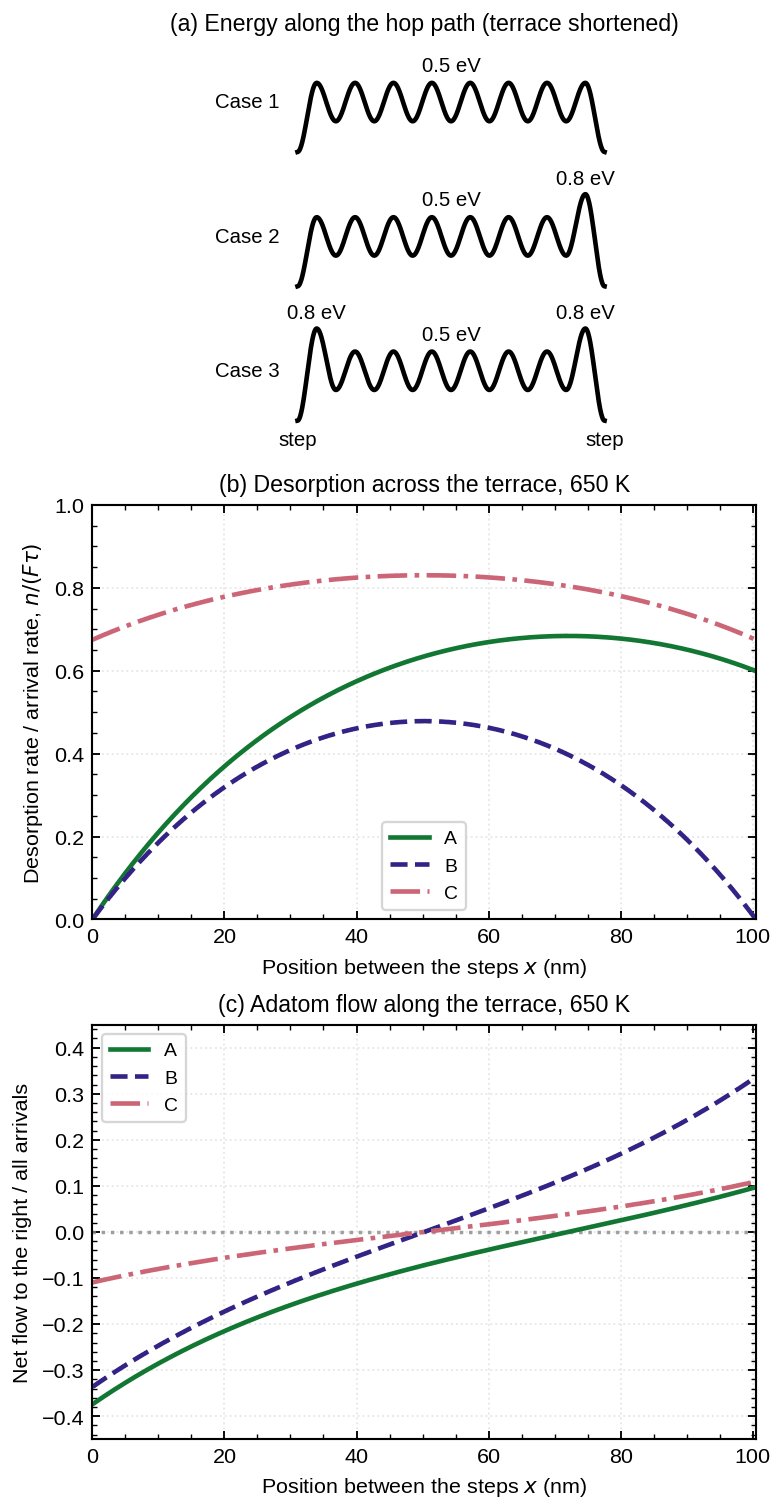

The curves come from a steady-state model of PbTe molecules landing evenly on a terrace between two steps. All stick at first, then hop until a step captures them or they desorb. The energies are round model values, not measurements. What fraction does the crystal keep?

**1. Match a curve to a case.** In (b), desorption falls to zero where a step captures molecules freely, because few are left waiting there. Dashed B does this at both ends, so it belongs to Case 1. Green A does it only at the left: Case 2.

**2. Read the ends in (c).** Negative flow runs left, so both ends of B feed a step. The kept fraction is right end minus left end:

$$0.33-(-0.34)=0.67$$

**3. Check with (b).** The average height there is the fraction lost. B is roughly a parabola, whose average is two thirds of its peak: $\tfrac23\times0.48=0.32$. Kept and lost add up to about 1.

**4. Use it on A.** The barrier costs the right step about 0.24 of all arrivals. Now compare green with dashed at the left edge of (c): how much does the left step gain? Far less. Most of the molecules no longer captured on the right desorb before they can cross the terrace. Repeat step 2 for green; your answer should be just under one half.